\section*{A wrong attempt}

\paragraph{Beside ``estimate the entropy from a trajectory''.}
The attempt in this section is wrong. It takes the covariance of a crystal from fewer frames than the crystal has degrees of freedom, and its ``upper bound'' comes out below the entropy. The definitions and the model, stated first, are sound and serve the repair as well.

A periodic crystal of $N$ atoms obeys classical canonical statistics at fixed volume and temperature $T$. Each atom is labelled by its lattice site, so no factor $1/N!$ appears. The displacements $u$ from the mean positions have covariance $C$, and $M$ is the diagonal mass matrix. The centre of mass is fixed, which leaves $n=3N-3$ degrees of freedom. Let $q$ hold the $n$ components of $M^{1/2}u$ in an orthonormal basis perpendicular to the three translations. We assume that $q$ has a probability density and a finite covariance $\Lambda$, whose eigenvalues $\lambda_i$ are then positive. With $k$ Boltzmann's constant and $e$ the base of natural logarithms, define
\begin{equation}\label{defs}
\omega_i^2=\frac{kT}{\lambda_i},\qquad x_i=\frac{\hbar\omega_i}{kT},\qquad A=\frac{kTe^2}{\hbar^2}\Lambda .
\end{equation}
The eigenvalues of $A$ are $\alpha_i=e^2/x_i^2$. The quasi-harmonic and Schlitter entropies are
\begin{equation}
S_{\rm QH}=k\sum_i s(x_i),\qquad s(x)=\frac{x}{e^x-1}-\ln(1-e^{-x}),
\end{equation}
\begin{equation}
S_{\rm Sch}=k\Phi(A),\qquad \Phi(A)=\tfrac12\ln\det(1+A).
\end{equation}
The translations would each add a factor of one to the determinant, so $M^{1/2}CM^{1/2}$ may stand for $\Lambda$ in it. The theorem, proved below for the classical entropy $S$, is
\begin{equation}\label{chain}
S\le S_{\rm QH}\le S_{\rm Sch}.
\end{equation}

\paragraph{Beside ``soft tilts''.}
Take $L^3$ cubic cells of SrTiO$_3$ with $L=4$ at $T=300$~K, so that $N=5L^3=320$ and $n=957$. The lattice constant is $a=3.905$~\AA\ (compiled room-temperature value, Zhang 2017), and the oxygen mass is $m_{\rm O}=15.999$~amu. In one layer of corner-sharing octahedra let neighbours turn about the layer normal by $+\theta$ and $-\theta$, a pattern that fits the box for even $L$. To first order each of the $2L^2$ oxygen atoms in the plane of the layer moves by $a\theta/2$. This linear displacement defines a tilt coordinate $q=I^{1/2}\theta$ with $I=L^2m_{\rm O}a^2/2$. Different layers move different atoms, or the same atom in perpendicular directions, so the $3L$ tilt coordinates are orthogonal.

The model potential is a sum of independent terms. Each tilt has the energy $L^2b\,\theta^4$, with $\theta$ in radians and an assumed $b=20$~eV. The other coordinates are harmonic and form three groups (low, middle, high) of $n_0=5L^3-L-1=315$, with assumed quanta $\hbar\omega$ of 15, 35 and 65~meV. Every entropy below belongs to this model.

With $w=(kT/L^2b)^{1/4}$ the density of a tilt is proportional to $\exp(-\theta^4/w^4)$, and
\begin{equation}
\langle\theta^2\rangle=gw^2,\qquad g=\frac{\Gamma(3/4)}{\Gamma(1/4)},\qquad \lambda_t=Igw^2 .
\end{equation}
The root-mean-square tilt is 3.16 degrees, and $\hbar\omega_t=4.27$~meV. For a harmonic coordinate, equipartition makes \eqref{defs} return its own frequency. Hence
\begin{equation}
\mathrm{tr}\,A=n_0(\alpha_l+\alpha_m+\alpha_h)+3L\alpha_t=11803.
\end{equation}

\paragraph{Beside ``insert the sample covariance'' (wrong).}
A run supplies $K=200$ independent canonical frames $q_1,\dots,q_K$ with mean $\bar q$. Put $r=K-1$ and form
\begin{equation}\label{sample}
\hat\Lambda=\frac1r\sum_{j=1}^{K}(q_j-\bar q)(q_j-\bar q)^{\mathsf T}.
\end{equation}
A hat marks any quantity computed from $\hat\Lambda$, and $\mathrm E$ denotes the average over runs. The divisor $r$ makes the estimate unbiased, $\mathrm E\hat A=A$.

Diagonalisation gives $r$ positive eigenvalues and 758 zeros. The attempt reads the zeros as frozen modes: they have $\hat x_i=\infty$ and contribute nothing to either formula. It then writes
\begin{equation}\label{slip}
S\le\hat S_{\rm QH}\le\frac k2\sum_{i=1}^{r}\ln(1+\hat\alpha_i)\qquad\text{(wrong)}.
\end{equation}
The logarithm is concave, so the sum of $r$ terms is at most $r\ln(1+\mathrm{tr}\,\hat A/r)$. Jensen's inequality for the average over runs then gives
\begin{equation}\label{ceiling}
\mathrm E\hat S_{\rm Sch}\le W,\qquad W=\frac{kr}{2}\ln\Bigl(1+\frac{\mathrm{tr}\,A}{r}\Bigr).
\end{equation}
Since $S$ is the same number in every run, the attempt concludes
\begin{equation}\label{wrong}
S\le W=407.9\,k\qquad\text{(wrong)},
\end{equation}
or at most $6.37\,k$ per formula unit.

\section*{The symptom}

\paragraph{Beside ``frozen modes''.}
The number of zeros is set by the length of the run. The $K$ vectors $q_j-\bar q$ add up to zero, so they span at most $K-1$ dimensions. For independent frames drawn from a density, and $r\le n$, they span $r$ dimensions with probability one. There are then $n-K+1$ zeros, whatever the potential, and each added frame removes one.

A further frame exposes them. Let $P$ project on the null space of $\hat\Lambda$. The variance of a fresh frame, summed over these supposedly frozen directions, is
\begin{equation}
\mathrm{tr}(P\Lambda)\ge(n-r)\min_i\lambda_i>0,
\end{equation}
whereas the sample assigns them none.

\paragraph{Beside ``the bound''.}
The answer also moves with the length of the run. With $y=\mathrm{tr}\,A/r$,
\begin{equation}\label{growth}
\frac{dW}{dr}=\frac k2\Bigl[\ln(1+y)-\frac{y}{1+y}\Bigr]>0 .
\end{equation}
For the same crystal at the same temperature:
\begin{center}
\begin{tabular}{rrr}
frames $K$ & zero eigenvalues & $W/k$\\ \hline
50 & 908 & 134.5\\
100 & 858 & 237.1\\
200 & 758 & 407.9\\
400 & 558 & 682.4
\end{tabular}
\end{center}
If \eqref{wrong} were valid, discarding frames would sharpen the bound. Direct integration, carried out in \eqref{true} below, gives $S=763.8\,k$, above every entry of the last column.

\paragraph{Beside ``per formula unit''.}
Enlarge the box at fixed $K$. Since $I\propto L^2$ and $w^2\propto1/L$, we have $\alpha_t\propto L$, and $\mathrm{tr}\,A$ grows as $L^3$. Thus $W$ grows as $\ln L$, and $W/L^3\to0$. The model's entropy is extensive: by \eqref{true}, $S/L^3$ tends to $5k[3-\ln(x_lx_mx_h)]=11.6\,k$. The attempt would deny a large crystal any positive entropy per cell.

\section*{The faulty line}

\paragraph{Beside the first inequality of \eqref{slip}.}
This is the faulty step. The theorem \eqref{chain} concerns the covariance of the distribution whose entropy is $S$. A distribution with covariance $\hat\Lambda$ is confined to an $r$-dimensional plane in an $n$-dimensional space, and its classical entropy is $-\infty$. Applied to that distribution, the theorem says that $-\infty$ lies below a finite number. It says nothing about the crystal.

The other steps hold. The second inequality of \eqref{slip} is true term by term, and \eqref{ceiling} is a correct statement about the estimator:
\begin{equation}\label{estimator}
\mathrm E\hat S_{\rm QH}\le\mathrm E\hat S_{\rm Sch}\le W .
\end{equation}
So $W$ limits what $K$ frames can report on average.

\paragraph{Beside ``the estimate is unbiased''.}
An unbiased matrix gives unbiased values of linear functions, such as the trace. The entropy formulas are not linear. The variance missing from the null space is piled onto the $r$ sampled directions, whose mean eigenvalue exceeds the true mean by the factor $n/r=4.81$ on average. A check of the total mean-square displacement therefore passes. Nor does a divergence give warning, because $s(x)$ and $\ln(1+e^2/x^2)$ both tend to zero as $x\to\infty$. A direction that was never sampled is counted as an infinitely stiff one.

\section*{The mended derivation}

\paragraph{Beside ``the Gaussian maximises the entropy''.}
For the phase-space density $f$, define $S=-k\int f\ln[(2\pi\hbar)^nf]\,dq\,dp$. In the classical canonical ensemble the momenta conjugate to $q$ are independent of $q$ and Gaussian, each with variance $kT$. If $\rho$ is the density of $q$,
\begin{equation}\label{split}
\frac Sk=\frac n2\ln(2\pi ekT)-n\ln(2\pi\hbar)+\mathcal H,\qquad \mathcal H=-\int\rho\ln\rho\,dq .
\end{equation}
Let $\rho_G$ be the Gaussian density with zero mean and covariance $\Lambda$. From $\ln z\le z-1$ follows $\int\rho\ln(\rho_G/\rho)\,dq\le0$, and so
\begin{equation}
\mathcal H\le-\int\rho\ln\rho_G\,dq=\tfrac12\ln\det(2\pi\Lambda)+\tfrac12\langle q^{\mathsf T}\Lambda^{-1}q\rangle .
\end{equation}
The last average equals $n$. This step needs the inverse of $\Lambda$ and the average over $\rho$ itself, and the short run supplies neither. Insertion in \eqref{split} gives
\begin{equation}\label{gauss}
S\le S_G=\frac k2\ln\det A=k\sum_i(1-\ln x_i),
\end{equation}
with equality for Gaussian $\rho$. Of the factor $e^2$ in $A$, one $e$ comes from the momenta and one from the positions.

\paragraph{Beside ``now use the quantum oscillator formula''.}
The function $s(x)$ is the entropy of a quantum oscillator in units of $k$, but here it enters as a function that lies above $1-\ln x$. Differentiation gives
\begin{equation}
s'(x)=-\frac{x}{2(\cosh x-1)}=-\frac{1}{x\,[1+x^2G(x)]},
\end{equation}
where
\begin{equation}
G(x)=\frac{2(\cosh x-1)-x^2}{x^4}=\sum_{j=2}^{\infty}\frac{2x^{2j-4}}{(2j)!}.
\end{equation}
All coefficients are positive, so $G$ rises from $1/12$ without limit. The difference $s(x)-1+\ln x$ vanishes as $x\to0$, and its derivative $[1-1/(1+x^2G)]/x$ is positive. Therefore $s(x)>1-\ln x$ for $x>0$, and $S_G\le S_{\rm QH}$. The entropy being bounded remains the classical one, since \eqref{split} used classical momenta.

\paragraph{Beside ``Schlitter's formula is larger still''.}
Put $D(x)=\frac12\ln(1+e^2/x^2)-s(x)$. It tends to zero both as $x\to0$ and as $x\to\infty$, and
\begin{equation}
D'(x)=\frac1x\Bigl[\frac{1}{1+x^2G(x)}-\frac{1}{1+x^2/e^2}\Bigr].
\end{equation}
The sign is that of $e^{-2}-G(x)$. Because $e^2<12$, it starts positive and changes once, at $x=3.79$. Thus $D$ rises from zero to a maximum of $0.0970$ and falls back towards zero, staying positive. Summing over the modes completes the proof of \eqref{chain}:
\begin{equation}\label{full}
S\le S_G\le S_{\rm QH}\le S_{\rm Sch}.
\end{equation}
The premises were classical canonical statistics, labelled atoms, and the true, finite, positive definite covariance. The potential did not have to be harmonic.

\paragraph{Beside ``the gap measures anharmonicity''.}
In the model the first gap can be integrated. A tilt has the normalisation $\int\exp(-\theta^4/w^4)\,d\theta=2\Gamma(5/4)\,w$ and the moment $\langle\theta^4\rangle=w^4/4$. Its contribution to $\mathcal H$ is $\ln[2\Gamma(5/4)\,wI^{1/2}]+1/4$, which falls short of the Gaussian value by
\begin{equation}
\delta=\tfrac12\ln(2\pi eg)-\ln[2\Gamma(5/4)]-\tfrac14=0.0317.
\end{equation}
The harmonic coordinates have no gap, so
\begin{equation}\label{true}
\frac Sk=n_0\,[3-\ln(x_lx_mx_h)]+3L\,(1-\ln x_t-\delta)=763.8.
\end{equation}

\paragraph{Beside ``in a finite run''.}
A bound survives averaging over runs if it is linear in the covariance. Choose a symmetric positive semidefinite trial matrix $B$, and take the tangent to $\Phi$ at $B$:
\begin{equation}
\Psi_B(X)=\tfrac12\ln\det(1+B)+\tfrac12\mathrm{tr}\bigl[(1+B)^{-1}(X-B)\bigr].
\end{equation}
For positive semidefinite $X$, the eigenvalues $\mu_i$ of $(1+B)^{-1}(1+X)$ are positive, and
\begin{equation}\label{tangent}
\Psi_B(X)-\Phi(X)=\tfrac12\sum_i(\mu_i-1-\ln\mu_i)\ge0 .
\end{equation}
If $B$ is fixed independently of the frames, linearity gives $\mathrm E\Psi_B(\hat A)=\Psi_B(A)$. With \eqref{full} and \eqref{tangent},
\begin{equation}\label{mend}
S\le S_{\rm Sch}\le k\,\mathrm E\Psi_B(\hat A).
\end{equation}
This replaces \eqref{slip}. It holds for every $K\ge2$, whatever the rank of $\hat A$, and a poor trial matrix loosens it without reversing it.

The slip amounts to choosing $B=\hat A$, which minimises $\Psi_B(\hat A)$ on the very frames used to evaluate it. Setting instead $B=A$ and $X=\hat A$ in \eqref{tangent} and averaging yields
\begin{equation}
\mathrm E\hat S_{\rm Sch}\le S_{\rm Sch}.
\end{equation}
Direct substitution into Schlitter's formula thus errs downwards on average at any $K$, the unsafe direction for an upper bound.

\paragraph{Beside ``error bar''.}
For $K$ independent frames, the sample variance of a coordinate with excess kurtosis $\kappa_i$ has the relative variance
\begin{equation}\label{relvar}
v_i=\frac{2}{K-1}+\frac{\kappa_i}{K}.
\end{equation}
The harmonic coordinates have $\kappa_i=0$, and the tilts have $\kappa_t=1/(4g^2)-3=-0.812$. Let $B$ be diagonal in the model's independent coordinates, with entries $\beta_i$. Then
\begin{equation}
\mathrm{Var}\,\Psi_B(\hat A)=\frac14\sum_i\Bigl(\frac{\alpha_i}{1+\beta_i}\Bigr)^2v_i .
\end{equation}
Take a trial with every frequency too high by an assumed factor $\eta=1.2$, so that $\beta_i=\alpha_i/\eta^2$. The same 200 frames now give a mean of $924.1\,k$ with a standard deviation of $1.6\,k$. The mean lies $z=97$ standard deviations above $S$, and by Chebyshev's inequality a single run falls below $S$ with probability at most $1/z^2$.

\section*{The size of the error}

\paragraph{Beside ``how far off''.}
The last column converts each departure from $S$ into an energy per formula unit, by multiplying it by $T/L^3$.
\begin{center}
\begin{tabular}{lrr}
quantity & entropy of the box$/k$ & departure (meV)\\ \hline
wrong bound $W$ & 407.9 & $-143.8$\\
model entropy $S$ & 763.8 & $0$\\
Gaussian $S_G$ & 764.2 & $0.15$\\
quasi-harmonic $S_{\rm QH}$ & 863.4 & $40.2$\\
Schlitter $S_{\rm Sch}$ & 903.5 & $56.4$\\
mended bound \eqref{mend} & 924.1 & $64.7$
\end{tabular}
\end{center}
The wrong bound is 47 per cent below the entropy and 55 per cent below the Schlitter value it was meant to estimate. By \eqref{estimator}, the mean sample values of both formulas fall short by at least as much. With the true internal energy $U$, an upper bound on $S$ gives a lower bound on the free energy $F=U-TS$. The attempt instead puts this ``lower bound'' 143.8~meV per formula unit above $F$.

\paragraph{Beside ``the soft modes are converged''.}
The tilts have the largest eigenvalues. They carry 28 per cent of $\mathrm{tr}\,A$ but 4.4 per cent of $S$, since the entropy depends on the logarithm of each variance. By \eqref{relvar}, the run fixes the variance of each tilt with a relative standard deviation of 7.7 per cent. Yet the shortfall $S-W=355.9\,k$ exceeds the whole entropy of the tilts, $33.2\,k$, and their anharmonic gap is just $3L\delta\,k=0.38\,k$. Well-sampled tilt amplitudes therefore do not establish that the determinant has converged.

\paragraph{Beside ``take more frames than coordinates''.}
The ceiling $W$ reaches $S$ at $r=467.5$. By \eqref{growth}, every shorter run reports on average a ``bound'' below the model's entropy. The zeros disappear at $K=n+1$, and \eqref{gauss} then supplies a third estimator, the classical Gaussian $\hat S_G=\frac k2\ln\det\hat A$, distinct from the attempt's $\hat S_{\rm QH}$ and $\hat S_{\rm Sch}$. To compute the bias of $\hat S_G$, take independent Gaussian frames with the model's covariance, for which the entropy is $S_G$, and let $K>n$. Bartlett's decomposition of the Wishart matrix $r\hat\Lambda$ makes $\det(r\hat\Lambda)/\det\Lambda$ a product of independent $\chi^2$ variables with $\nu=r-n+1,\dots,r$ degrees of freedom. With $\psi$ the digamma function, $\mathrm E\ln\chi^2_\nu=\psi(\nu/2)+\ln2$, so
\begin{equation}
\mathrm E\hat S_G-S_G=\frac k2\sum_{\nu=r-n+1}^{r}\Bigl[\psi\Bigl(\frac\nu2\Bigr)-\ln\frac r2\Bigr].
\end{equation}
Every term is negative, because $\psi(y)<\ln y$. The sum telescopes through $\psi(y)=J(y+1)-J(y)$ with $J(y)=(y-1)\psi(y)-y$. The bias of $\hat S_G$ is $-480.3\,k$ at $K=n+1$ and still $-24.8\,k$ at $K=10n$. Full rank makes $\hat S_G$ finite, but its mean stays below the entropy of these frames at every finite $K$, whereas the mean in \eqref{mend} stays above it.

The number of frames $K$ is varied in the figure, which compares the ceiling $W$ and the mean of the mended bound (trial factor $\eta=1.2$) with $S$ and $S_{\rm Sch}$ for the model at $L=4$ and $T=300$~K. The ceiling rises with the length of the run and stays below $S=763.8\,k$ up to $K=468$; beyond that it still only limits the mean sample values from above. The mean of the mended bound is $924.1\,k$ at every $K$, above both $S_{\rm Sch}$ and $S$.

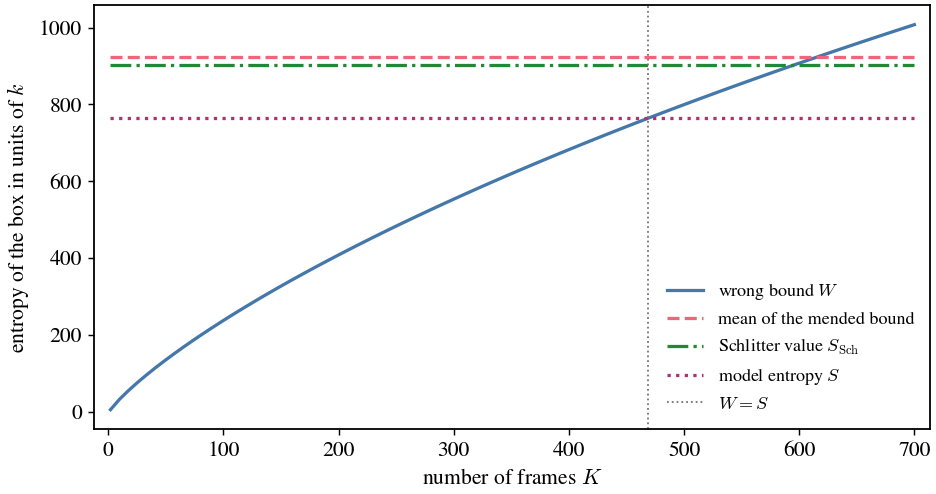

